## The Harris functional beyond linear response

### The functional and its slope

Fix the electron number and a Hartree–exchange–correlation functional $G[n]$. A dot denotes integration over space, or a sum over sites, and primes denote derivatives with respect to the argument. With $T_s$ the noninteracting kinetic energy, the Kohn–Sham energy

$$E_{\rm KS}[n]=T_s[n]+v_{\rm ext}\cdot n+G[n]$$

has its minimum $E_0$ at the self-consistent density $n_0$. All bounds below refer to this $E_0$.

The sum of the occupied eigenvalues in a potential $v$ is $B[v]=\min_n\,(T_s[n]+v\cdot n)$, and $B'[v]$ is the minimising density. As a minimum of functions linear in $v$, $B$ is concave, so the response $B''$ is negative semidefinite. We take $B$ and $G$ to be smooth near the self-consistent solution, where we write $\chi_0=B''$ and $K=G''$.

An input density defines $v_{\rm in}=v_{\rm ext}+G'[n_{\rm in}]$, the output density $n_{\rm out}=B'[v_{\rm in}]$, and the Harris energy

$$E_{\rm Harris}[n_{\rm in}]=B[v_{\rm in}]+G[n_{\rm in}]-n_{\rm in}\cdot G'[n_{\rm in}],\tag{1}$$

which equals $E_0$ at $n_{\rm in}=n_0$. On differentiating, the two terms in $G'$ cancel and leave

$$E_{\rm Harris}'[n_{\rm in}]=G''[n_{\rm in}]\,(n_{\rm out}-n_{\rm in}).\tag{2}$$

Let $\delta=n_{\rm in}-n_0$. Integrating along the line $n_s=n_0+s\delta$ gives

$$E_{\rm Harris}-E_0=\int_0^1\delta\cdot G''[n_s]\,\big(n_{\rm out}[n_s]-n_s\big)\,ds.\tag{3}$$

### Where linearity enters

The assumption to be examined is that $\delta$ is small enough for the integrand of (3) to be linear in $s$. It enters twice: the kernel $G''[n_s]$ is frozen at $K$, and the output error is replaced by its linear part, $\delta_{\rm out}=\chi_0K\delta$ at $s=1$. Then

$$E_{\rm Harris}-E_0\simeq E^{(2)}=\tfrac12\,\delta\cdot K(\chi_0K-1)\,\delta.\tag{4}$$

On number-conserving variations the Hessian of $E_{\rm KS}$ is $K-\chi_0^{-1}$, so to the same order

$$E_{\rm KS}[n_{\rm out}]-E_0\simeq\tfrac12\,\delta_{\rm out}\cdot K(\delta_{\rm out}-\delta)\ge0.$$

The inequality $E_{\rm KS}[n_{\rm out}]\ge E_0$ holds for any input, because $E_0$ is the minimum. The sign of (4) depends on the kernel. If $K$ is positive definite, (4) is negative. For a mode that diagonalises both $K$ and $\chi_0$, a positive Kohn–Sham Hessian means $1-\chi_0K>0$, so (4) has the sign opposite to $K$.

In a uniform gas of Fermi wavenumber $k_F$, with local exchange and no correlation, $K(q)=4\pi/q^2-\pi/k_F^2$ in Hartree atomic units. This is negative for $q>2k_F$. If the uniform state is stable, the Harris energy therefore falls along long waves and rises along short ones: the stationary point is a saddle, and the functional is not a bound.

### The first correction

Introduce the symmetric third derivatives $L=G'''$ and $\chi_2=B'''$ at the self-consistent solution, with square brackets enclosing the functions on which they act. Carrying each factor of (3) one order further gives

$$G''[n_s]=K+sL[\delta]+O(s^2),$$

$$n_{\rm out}[n_s]-n_s=s(\chi_0K-1)\delta+\tfrac12s^2\big(\chi_0L[\delta,\delta]+\chi_2[K\delta,K\delta]\big)+O(s^3).$$

The coefficient of $s^2$ in the integrand is

$$L[\delta,\delta,(\chi_0K-1)\delta]+\tfrac12L[\delta,\delta,\chi_0K\delta]+\tfrac12\chi_2[K\delta,K\delta,K\delta].$$

Integration over $s$ supplies a factor $1/3$, and the correction to (4) is

$$E^{(3)}=-\tfrac13L[\delta,\delta,\delta]+\tfrac12L[\delta,\delta,\chi_0K\delta]+\tfrac16\chi_2[K\delta,K\delta,K\delta].\tag{5}$$

The first term comes from the density dependence of the kernel, the second couples that dependence to the linear response, and the third comes from the nonlinear response of the orbitals. Since $E^{(3)}$ is odd in $\delta$, it reinforces a nonzero $E^{(2)}$ on one side of $n_0$ and opposes it on the other.

An inequality that needs no expansion shows what can reverse the sign. By the definition of $B$, we have $B[v_{\rm in}]\le T_s[n_0]+v_{\rm in}\cdot n_0$. Inserting this in (1) and integrating by parts along the line gives

$$E_{\rm Harris}-E_0\le G[n_{\rm in}]-G[n_0]-\delta\cdot G'[n_{\rm in}]=-\int_0^1s\,\delta\cdot G''[n_s]\,\delta\;ds.\tag{6}$$

For the Harris energy to exceed $E_0$, the curvature of $G$ must thus be negative somewhere between $n_0$ and $n_{\rm in}$. Nonlinear response with a constant positive kernel cannot produce the reversal.

### A two-site model of LiH

Place two electrons of opposite spin in two orthonormal orbitals, one on H and one on Li, coupled by a hopping element $-t$. The occupations are $n_{\rm H}=1+x$ and $n_{\rm Li}=1-x$, so $x=0$ describes neutral atoms and $x=1$ the ion pair Li⁺H⁻. The bare Li level lies $\Delta$ above the H level.

Take a Hartree energy $\tfrac12U(n_{\rm H}^2+n_{\rm Li}^2)+Vn_{\rm H}n_{\rm Li}$, with on-site and intersite repulsions $U$ and $V$, and a local exchange energy $-Cn^{4/3}$ on each site. With $J=U-V$ and constants dropped,

$$G(x)=Jx^2-C\big[(1+x)^{4/3}+(1-x)^{4/3}\big],$$

$$E_{\rm KS}(x)=-2t\sqrt{1-x^2}-\Delta x+G(x).$$

The potential conjugate to $x$ is the level difference, H minus Li, $v_{\rm in}=-\Delta+G'(x_{\rm in})$. The Hamiltonian with diagonal elements $\pm v/2$ has a doubly occupied lower level, which gives

$$B(v)=-\sqrt{v^2+4t^2},\qquad x_{\rm out}=-\frac{v_{\rm in}}{\sqrt{v_{\rm in}^2+4t^2}}.$$

Differentiating $B$ and $G$, and using $v=-2tx_0/\sqrt{1-x_0^2}$ at the self-consistent transfer $x_0$, we obtain

$$\chi_0=-\frac{(1-x_0^2)^{3/2}}{2t},\qquad \chi_2=-\frac{3x_0(1-x_0^2)^2}{4t^2},$$

$$K=2J-\frac{4C}{9}\big[(1+x_0)^{-2/3}+(1-x_0)^{-2/3}\big],$$

$$L=\frac{8C}{27}\big[(1+x_0)^{-5/3}-(1-x_0)^{-5/3}\big].$$

With $\delta=x_{\rm in}-x_0$, equations (4) and (5) become $E^{(2)}=c_2\delta^2$ and $E^{(3)}=c_3\delta^3$, where

$$c_2=\tfrac12K(\chi_0K-1),\qquad c_3=-\tfrac13L+\tfrac12\chi_0KL+\tfrac16\chi_2K^3.$$

### Size of the correction

Assume the model parameters $t$ = 1.5 eV, $\Delta$ = 7 eV, $J$ = 4 eV and $C$ = 4 eV; the numbers that follow belong to this model and are not measured properties of LiH. The minimum of $E_{\rm KS}$ lies at $x_0$ = 0.798. There $K$ = 1.63 eV, $L$ = −16.6 eV, $\chi_0$ = −0.0730 eV⁻¹ and $\chi_2$ = −0.0351 eV⁻².

The quadratic coefficient is $c_2$ = −0.915 eV, so linear response places the Harris energy below $E_0$ on both sides of $x_0$. The three terms of $c_3$ are, in order, 5.53 eV, 0.989 eV and −0.0255 eV, with the sum $c_3$ = 6.49 eV. The density dependence of the kernel dominates, and the nonlinear orbital response contributes less than one percent.

The relative size of the correction is

$$\left|\frac{E^{(3)}}{E^{(2)}}\right|=\frac{|\delta|}{\delta_*},\qquad \delta_*=-\frac{c_2}{c_3}.$$

Here $\delta_*$ = 0.141, so the correction reaches a tenth of the quadratic term when 0.014 electron is misplaced. The table compares the expansions with the full expression (1). All energies are in meV.

| Input | $\delta$ | $E^{(2)}$ | $E^{(2)}+E^{(3)}$ | $E_{\rm Harris}-E_0$ | $E_{\rm KS}(x_{\rm out})-E_0$ |
|---|---|---|---|---|---|
| Neutral atoms | −0.798 | -582.4 | -3882.5 | -1549.5 | 150.2 |
| Too little transfer | −0.05 | -2.29 | -3.10 | -3.00 | 0.39 |
| Too much transfer | 0.05 | -2.29 | -1.47 | -1.34 | 0.14 |
| Ion pair | 0.202 | -37.3 | 16.2 | 247.9 | 70.6 |

In the two middle rows the cubic term is 36 percent of the quadratic one and removes more than four fifths of its error.

The cubic expansion also predicts that the Harris energy crosses $E_0$ at $\delta=\delta_*$. The full expression does cross, at $\delta$ = 0.0996, and (6) identifies the cause. As the Li site empties, $G''(x)$ decreases, passing through zero at $x$ = 0.867. By (2) the Harris energy has a second stationary point there, a minimum that is not self-consistent, beyond which it rises through $E_0$.

How far from self-consistency do the expansions follow the full Harris energy? The plot compares all three as functions of $\delta$, for $t$ = 1.5 eV, $\Delta$ = 7 eV, $J$ = 4 eV and $C$ = 4 eV. They share the maximum at $\delta=0$, but the quadratic term keeps falling on both sides, while the cubic expansion reproduces the upturn of the full curve and places it too far out, crossing $E_0$ at $\delta$ = 0.141 instead of 0.0996.

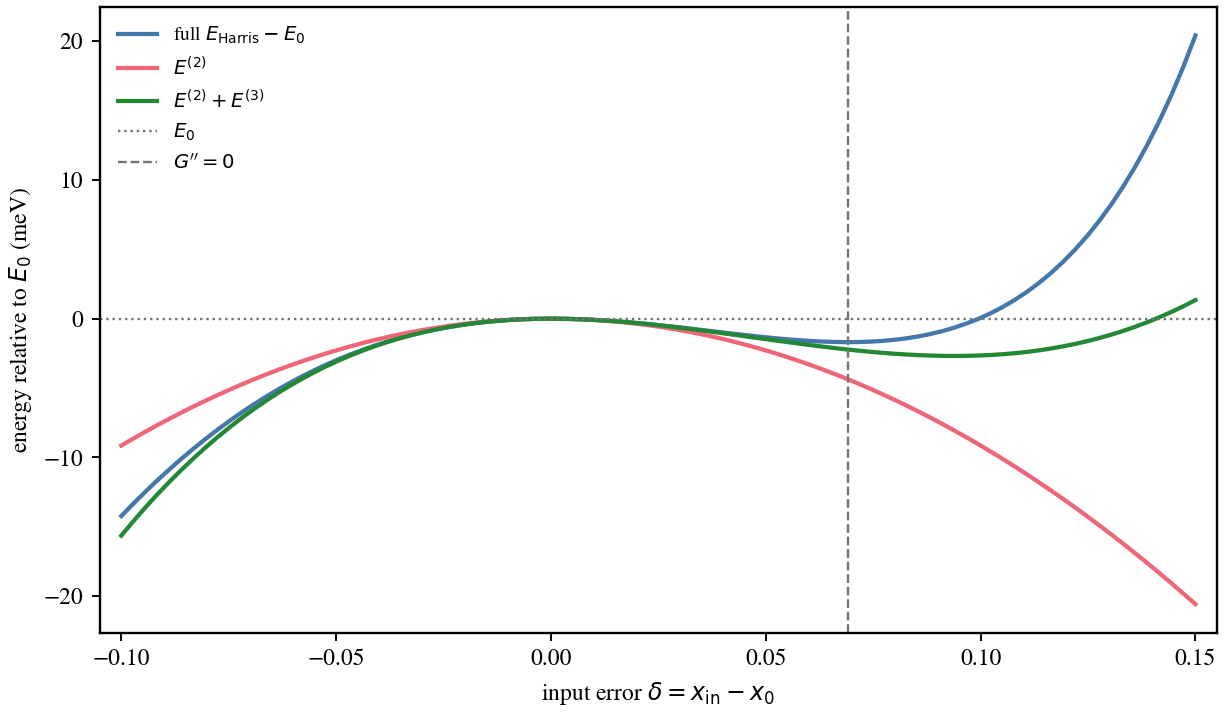

As $x_{\rm in}\to1$, $G''$ diverges while $x_{\rm out}$ stays below 1, so the slope (2) diverges too. The radius of convergence of the series in $\delta$ is therefore at most $1-x_0$. For the ion pair, at that distance from $x_0$, the cubic expansion gives the correct sign but less than a tenth of the value. The neutral-atom input lies outside the radius, and adding the cubic term increases the error. Its sign is nevertheless fixed by (6), because $G''>0$ between $0$ and $x_0$.

Thus, although $K>0$ makes the self-consistent point a local maximum, the Harris energy of this model lies 1.55 eV below $E_0$ for neutral atoms and 0.248 eV above it for the ion pair.